# Thornton's minimum voltage: notes in the margin

$$V_{\min}=\frac{W}{\gamma_{\rm eff}f_ef_i}$$

**Beside $W$ and $f_e$.** The sheath carries the whole discharge voltage $V$, and an electron's emission energy is set to zero. A secondary electron then gains $eV$. It spends the fraction $f_e$ of this on ionisation at a mean cost $eW$ per pair, excitation included, and so produces $f_eV/W$ pairs. All ionisation is traced to these electrons.

**Beside $\gamma_{\rm eff}$.** The magnetic field turns emitted electrons back to the target. Let $p$ be the probability of a collision during one flight, and let a collision rule out recapture. An electron that returns without collision is reflected elastically with probability $\rho$ and starts again; otherwise it is absorbed. Summing over flights gives the fraction that escapes recapture:

$$G=\sum_{k=0}^{\infty}p\,[(1-p)\rho]^k=\frac{p}{1-(1-p)\rho},\qquad \gamma_{\rm eff}=\gamma G.$$

Here $\gamma$ is the number of electrons emitted per arriving ion, before recapture.

**Beside "minimum".** A fraction $f_i$ of the new ions reaches the target. One arriving ion is therefore followed by, on average,

$$M=\frac{\gamma_{\rm eff}f_ef_iV}{W}$$

ions in the next generation. For $M<1$ the generations die out after a total of $1/(1-M)$ ions, the first included. For $M>1$ they grow. With fixed coefficients, $M=1$ marks the lowest voltage that sustains the discharge, which is the formula above.

## Question: what happens when oxide is removed?

A model of argon on an oxidised aluminium target has oxide coverage $\theta=1$. The coverage is lowered to 3/4, 1/2 and 0, and held at each value. How does $V_{\min}$ respond?

The ion flux is uniform over the target, so the yield is the area average

$$\gamma(\theta)=\gamma_m+\theta\,\Delta\gamma,\qquad \Delta\gamma=\gamma_{ox}-\gamma_m.$$

The assumed yields are $\gamma_{ox}=$ 0.25 for oxide and $\gamma_m=$ 0.1 for bare metal. Also assumed, and independent of $\theta$ and $V$, are $W=$ 30 V, $p=$ 0.4, $\rho=$ 0.5, $f_e=$ 0.8 and $f_i=$ 0.9.

**Reasoning first.** Less oxide means fewer electrons per ion. Each electron must then produce more pairs, so the voltage rises. Its curvature,

$$\frac{d^2V_{\min}}{d\theta^2}=2V_{\min}\left(\frac{\Delta\gamma}{\gamma}\right)^2>0,$$

shows that equal losses of oxide cost more voltage as the coverage falls. Removing the second half must raise $V_{\min}$ by more than removing the first.

**Then calculation.** Dividing $V_{\min}(\theta)$ by $V_{\min}(1)$ cancels $W$, $G$, $f_e$ and $f_i$:

$$\frac{V_{\min}(\theta)}{V_{\min}(1)}-1=\frac{(1-\theta)\,\Delta\gamma}{\gamma(\theta)}.$$

With $G=$ 0.571, the model gives:

| $\theta$ | $\gamma(\theta)$ | $V_{\min}$ (V) | Rise from $\theta=1$ (%) |
|---|---|---|---|
| 1 | 0.25 | 292 | 0 |
| 3/4 | 0.212 | 343 | 17.6 |
| 1/2 | 0.175 | 417 | 42.9 |
| 0 | 0.1 | 729 | 150 |

**Beside the table.** The first half of the oxide costs 125 V, the second 312 V, as the curvature predicted. The percentages depend on the two yields and the coverage; a different $W$, $G$, $f_e$ or $f_i$, held fixed during the change, rescales every voltage by the same factor.

Read from right to left, as oxide is removed, the curve steepens, and it climbs further beyond the line at $\theta=1/2$ than before it. It shows $V_{\min}(\theta)$ for $\gamma_{ox}=$ 0.25, $\gamma_m=$ 0.1, $W=$ 30 V, $p=$ 0.4, $\rho=$ 0.5, $f_e=$ 0.8 and $f_i=$ 0.9, all held fixed.

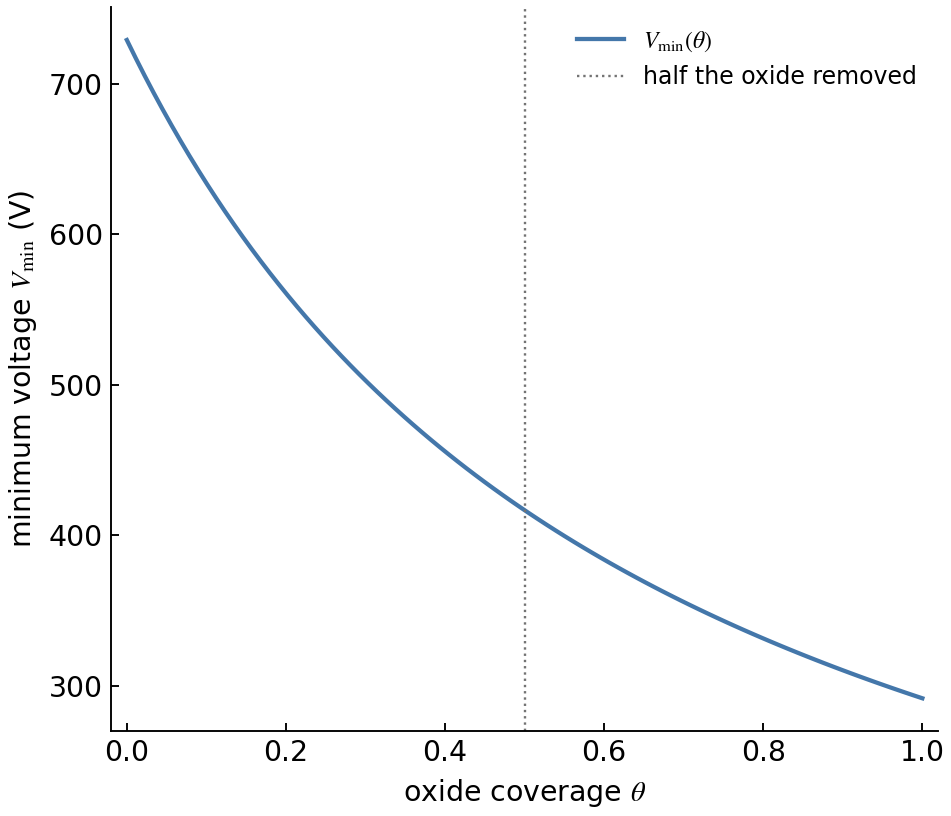

